\section{Weibull limit of a long lognormal chain}

A copper power grid without redundancy fails when the first of its $N$ links opens. Each link is a wire segment with its via. The model takes the link lifetimes $t_1,\dots,t_N$ to be independent and identically lognormal, with median $t_{50}$ and log-width $s>0$, so that $\ln(t_i/t_{50})/s$ is a standard normal variable. The grid lifetime is $T_N=\min_i t_i$.

\subsection{Conventions and statement}

Logarithms are natural. The normal density and its upper tail are
\begin{equation}
\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad Q(x)=\int_x^\infty\varphi(v)\,dv .
\end{equation}
A link fails before time $t$ with probability $F(t)=Q(-\ln(t/t_{50})/s)$. Independence gives
\begin{equation}
P(T_N>t)=[1-F(t)]^N. \label{eq:surv}
\end{equation}
A Weibull law with scale $\eta$ and shape $\beta$ has the survival probability $\exp[-(t/\eta)^\beta]$. For $N\ge3$ define $a_N>0$, $b_N$, the scale and the shape by
\begin{equation}
Q(a_N)=\frac1N,\qquad b_N=\sqrt{2\ln N},\qquad \eta_N=t_{50}\,e^{-s a_N},\qquad \beta_N=\frac{b_N}{s}. \label{eq:defs}
\end{equation}
Thus $F(\eta_N)=1/N$. The result is that, for every fixed real $y$,
\begin{equation}
P\!\left(T_N>\eta_N e^{y/\beta_N}\right)\longrightarrow \exp(-e^{y})\qquad(N\to\infty). \label{eq:result}
\end{equation}
With $t=\eta_N e^{y/\beta_N}$ one has $e^y=(t/\eta_N)^{\beta_N}$, so the right-hand side is a Weibull survival probability with shape
\begin{equation}
\beta_N=\frac{\sqrt{2\ln N}}{s}.
\end{equation}
The median of the limit law lies at $y=\ln\ln2$. A fixed range of $y$ around it is a range of $\ln t$ whose width is proportional to $1/\beta_N$; this is the sense in which the Weibull law holds near the median.

\subsection{First derivation: the survival probability}

This route expands the normal tail and inserts it into \eqref{eq:surv}.

\paragraph{Tail bounds.} Since $\varphi'(v)=-v\varphi(v)$, integration by parts gives, for $x>0$,
\begin{equation}
Q(x)=\int_x^\infty\frac{v\varphi(v)}{v}\,dv=\frac{\varphi(x)}{x}-\int_x^\infty\frac{\varphi(v)}{v^2}\,dv .
\end{equation}
The last integral is positive. Writing its integrand as $v\varphi(v)/v^3$ and using $v^{-3}\le x^{-3}$ shows that it is less than $\varphi(x)/x^3$. Hence
\begin{equation}
\frac{\varphi(x)}{x}\left(1-\frac1{x^2}\right)<Q(x)<\frac{\varphi(x)}{x}, \label{eq:mills}
\end{equation}
and $xQ(x)/\varphi(x)\to1$ as $x\to\infty$.

\paragraph{Growth of $a_N$.} Because $Q(a_N)=1/N\to0$, $a_N\to\infty$. Taking the logarithm of $Q(a_N)=1/N$ with \eqref{eq:mills} gives
\begin{equation}
\ln N=\frac{a_N^2}{2}+\ln a_N+\frac12\ln(2\pi)+o(1). \label{eq:lnN}
\end{equation}
Division by $a_N^2/2$ yields $b_N^2/a_N^2\to1$, hence $a_N/b_N\to1$.

\paragraph{Expansion about the scale.} Fix $y$ and put $t=\eta_Ne^{y/\beta_N}$. By \eqref{eq:defs},
\begin{equation}
F(t)=Q(z),\qquad z=a_N-\frac{y}{b_N}.
\end{equation}
The ratio of the densities is
\begin{equation}
\frac{\varphi(z)}{\varphi(a_N)}=\exp\!\left(\frac{a_N^2-z^2}{2}\right)
=\exp\!\left(\frac{a_N}{b_N}\,y-\frac{y^2}{2b_N^2}\right)\longrightarrow e^y .
\end{equation}
Also $a_N/z\to1$. With \eqref{eq:mills} applied at $z$ and at $a_N$,
\begin{equation}
N F(t)=\frac{Q(z)}{Q(a_N)}=\frac{\varphi(z)}{\varphi(a_N)}\,\frac{a_N}{z}\,[1+o(1)]\longrightarrow e^y. \label{eq:count}
\end{equation}
The expected number of links failed by $t$ therefore tends to $e^y$. Since $F(t)\to0$, $N\ln[1-F(t)]=-NF(t)[1+o(1)]\to-e^y$. Exponentiation gives \eqref{eq:result}.

\subsection{Second derivation: the smallest uniform variable}

This route transforms the random variable $T_N$ itself. It uses the monotonic slope of the quantile function in place of the tail expansion \eqref{eq:mills}.

\paragraph{Transformation.} The variables $U_i=F(t_i)$ are independent and uniform on $(0,1)$. As $F$ is increasing, $F(T_N)=\min_iU_i$. Let $W_N=N\min_iU_i$. For fixed $v\ge0$ and $N>v$,
\begin{equation}
P(W_N>v)=\left(1-\frac vN\right)^N\longrightarrow e^{-v},
\end{equation}
so $W_N$ converges in distribution to an exponential variable $W$ of unit mean.

Define $q(\ell)$ for $\ell>0$ by $Q(q(\ell))=e^{-\ell}$, and let $L=\ln N$. Then $q(L)=a_N$. From $F(T_N)=W_N/N$ follows $\ln(T_N/t_{50})=-s\,q(L-\ln W_N)$, and therefore
\begin{equation}
\ln\frac{T_N}{\eta_N}=s\,[q(L)-q(L-\ln W_N)]=s\,q'(\xi_N)\ln W_N, \label{eq:mvt}
\end{equation}
where the mean value theorem places $\xi_N$ between $L$ and $L-\ln W_N$.

\paragraph{The slope decreases.} Differentiating the definition of $q$, and then substituting $v\to q+v$ in the tail integral, gives
\begin{equation}
q'(\ell)=\frac{Q(q)}{\varphi(q)}=\int_0^\infty e^{-qv-v^2/2}\,dv . \label{eq:slopeq}
\end{equation}
The integral decreases with $q$, and $q$ increases with $\ell$. Hence $q'$ is a decreasing function of $\ell$.

\paragraph{The size of $q$.} For $x\ge0$, the integral of $\varphi$ over $[x,x+1]$ bounds $Q(x)$ from below by $\varphi(x+1)$. From above, $Q(x)=e^{-x^2/2}\int_0^\infty\varphi(v)e^{-xv}dv\le\frac12e^{-x^2/2}$. With $x=q(\ell)$ these bounds read
\begin{equation}
\frac{q^2}{2}+\ln2\le\ell\le\frac{(q+1)^2}{2}+\frac12\ln(2\pi),
\end{equation}
so $q(\ell)/\sqrt{2\ell}\to1$ as $\ell\to\infty$.

\paragraph{The size of $q'$.} For $0<\delta<1$ a decreasing slope satisfies
\begin{equation}
\frac{q((1+\delta)\ell)-q(\ell)}{\delta\ell}\le q'(\ell)\le\frac{q(\ell)-q((1-\delta)\ell)}{\delta\ell}.
\end{equation}
After multiplication by $\sqrt{2\ell}$, the outer members tend, as $\ell\to\infty$, to
\begin{equation}
\frac{2(\sqrt{1+\delta}-1)}{\delta}\qquad\text{and}\qquad\frac{2(1-\sqrt{1-\delta})}{\delta}.
\end{equation}
Both tend to 1 as $\delta\to0$. Therefore $\sqrt{2\ell}\,q'(\ell)\to1$.

\paragraph{Conclusion.} Because $\ln W_N$ converges in distribution, $\ln W_N/L\to0$ and $\xi_N/L\to1$ in probability. Thus $b_Nq'(\xi_N)=\sqrt{2L}\,q'(\xi_N)\to1$ in probability. Equation \eqref{eq:mvt} and Slutsky's theorem give
\begin{equation}
\beta_N\ln\frac{T_N}{\eta_N}=b_Nq'(\xi_N)\ln W_N\longrightarrow\ln W
\end{equation}
in distribution. Since $P(\ln W>y)=\exp(-e^y)$, this is \eqref{eq:result} again.

\subsection{Shape at the median and departure from lognormal}

On Weibull axes, $\ln[-\ln P(T_N>t)]$ is plotted against $\ln t$, and a Weibull law is a straight line of slope $\beta$. For the finite chain the local slope is
\begin{equation}
\beta_{\rm loc}(t)=\frac{d\ln\{-N\ln[1-F(t)]\}}{d\ln t}
=\frac{\varphi(z)}{s\,[1-Q(z)]\,\{-\ln[1-Q(z)]\}},\qquad z=-\frac{\ln(t/t_{50})}{s}.
\end{equation}
At the median, $z=z_m$ with $1-Q(z_m)=2^{-1/N}$, and
\begin{equation}
\beta_{\rm med}=\frac{N\,2^{1/N}\varphi(z_m)}{s\ln2}. \label{eq:bmed}
\end{equation}
Here $NQ(z_m)\to\ln2$. By \eqref{eq:mills}, $\varphi(z_m)/Q(z_m)$ divided by $z_m$ tends to 1, and the logarithm of $Q(z_m)$ gives $z_m/b_N\to1$. Hence $\beta_{\rm med}/\beta_N\to1$: the leading form is also the limiting slope at the median.

Near the median the finite chains follow the straight line of the Weibull limit closely, whereas at much earlier times they bend below it, by less the larger $N$ is. The curves show $\ln[-\ln P(T_N>t)]$ from \eqref{eq:surv} against $y=\beta_N\ln(t/\eta_N)$ for $N$ = 10³, 10⁶ and 10⁹; in this variable they do not depend on $s$ or $t_{50}$. The vertical line marks the median of the limit law, $y=\ln\ln2$.

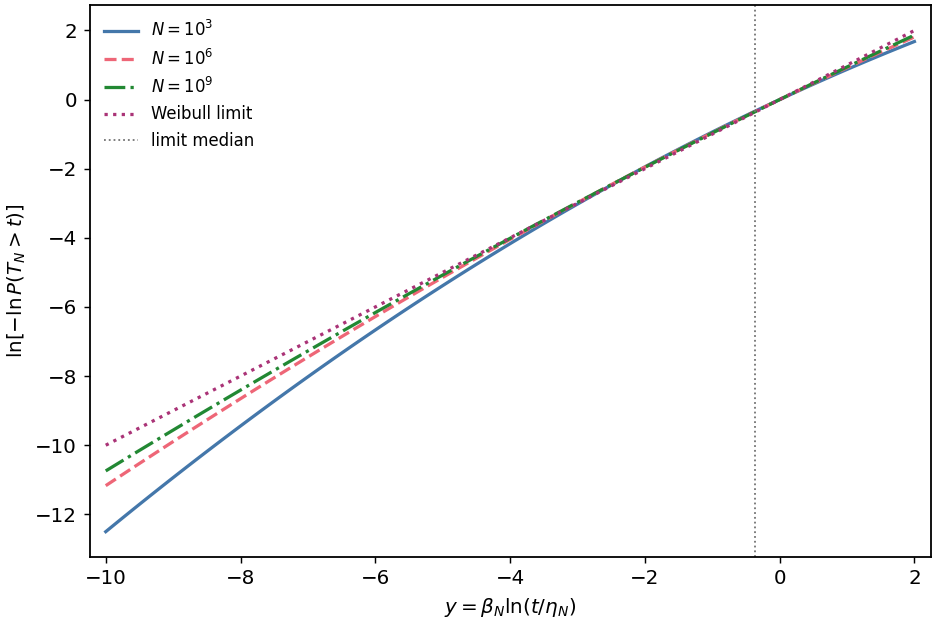

A test for lognormality that is free of scale and width uses the times $t_p$ by which a fraction $p$ of grids has failed:
\begin{equation}
D=\frac{\ln t_{1/2}-\ln t_{1/10}}{\ln t_{9/10}-\ln t_{1/2}} .
\end{equation}
Every lognormal law has $D=1$, by the symmetry of the normal law. The limit law is continuous and strictly increasing, so its quantiles are the limits of the chain's quantiles, $\beta_N\ln(t_p/\eta_N)\to\ln[-\ln(1-p)]$, and
\begin{equation}
D\longrightarrow\frac{\ln\ln2-\ln\ln(10/9)}{\ln\ln10-\ln\ln2},
\end{equation}
which equals 1.57. The grid lifetime is therefore not lognormal for any sufficiently large $N$, although every link is. The table evaluates \eqref{eq:bmed} and $D$ from the finite-$N$ law \eqref{eq:surv}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $\sqrt{2\ln N}$ & $s\beta_{\rm med}$ & $\beta_{\rm med}/\beta_N$ & $D$\\
\hline
10³ & 3.72 & 3.47 & 0.933 & 1.40\\
10⁶ & 5.26 & 5.02 & 0.955 & 1.48\\
10⁹ & 6.44 & 6.21 & 0.965 & 1.51\\
\hline
\end{tabular}
\end{center}

Over these three counts the slope ratio rises towards 1 from below, and $D$ rises towards its limit.

For a model grid of 10⁶ links with an assumed log-width $s$ of 0.3, the leading shape is 17.5, and the slope at the median is 16.7. The scale is $\eta_N/t_{50}$ = 0.2403. The Weibull median $\eta_N(\ln2)^{1/\beta_N}$ is 0.2353 $t_{50}$, while \eqref{eq:surv} gives 0.2350 $t_{50}$.

The growth of the shape is slow: replacing $N$ by $N^2$ multiplies $\beta_N$ by $\sqrt2$. The replacement of $a_N$ by $b_N$ is allowed in the shape but not in the scale. By \eqref{eq:lnN}, $b_N^2-a_N^2=2\ln a_N+\ln(2\pi)+o(1)$, which grows without bound. For large $N$ one has $b_N>a_N$, so $b_N(b_N-a_N)>(b_N^2-a_N^2)/2$ grows without bound too. This product is the displacement in $y$ caused by writing $t_{50}e^{-sb_N}$ for $\eta_N$.

\subsection{What each route assumes}

Both routes assume that the first open link ends the life of the grid, that link lifetimes are independent, that all links share one $t_{50}$ and one $s$, and that $N\to\infty$. The limit concerns fixed $y$, hence times within a few multiples of $1/\beta_N$ of the median in $\ln t$.

The first route assumes the normal tail including its prefactor, $Q(x)\sim\varphi(x)/x$. In return, it gives the expected number of failed links \eqref{eq:count} and, through the same bounds, the local slope at the median.

The second route uses two properties of the link quantile function: $q(\ell)\sim\sqrt{2\ell}$ and a decreasing $q'$. The prefactor of the tail does not enter. Its argument therefore carries over to any link law with a continuous, strictly increasing distribution function for which $q$ is differentiable and has these two properties, with $\eta_N$ still defined by $F(\eta_N)=1/N$. It gives convergence in distribution; the slope at the median is a statement about a derivative and was obtained separately from \eqref{eq:mills}.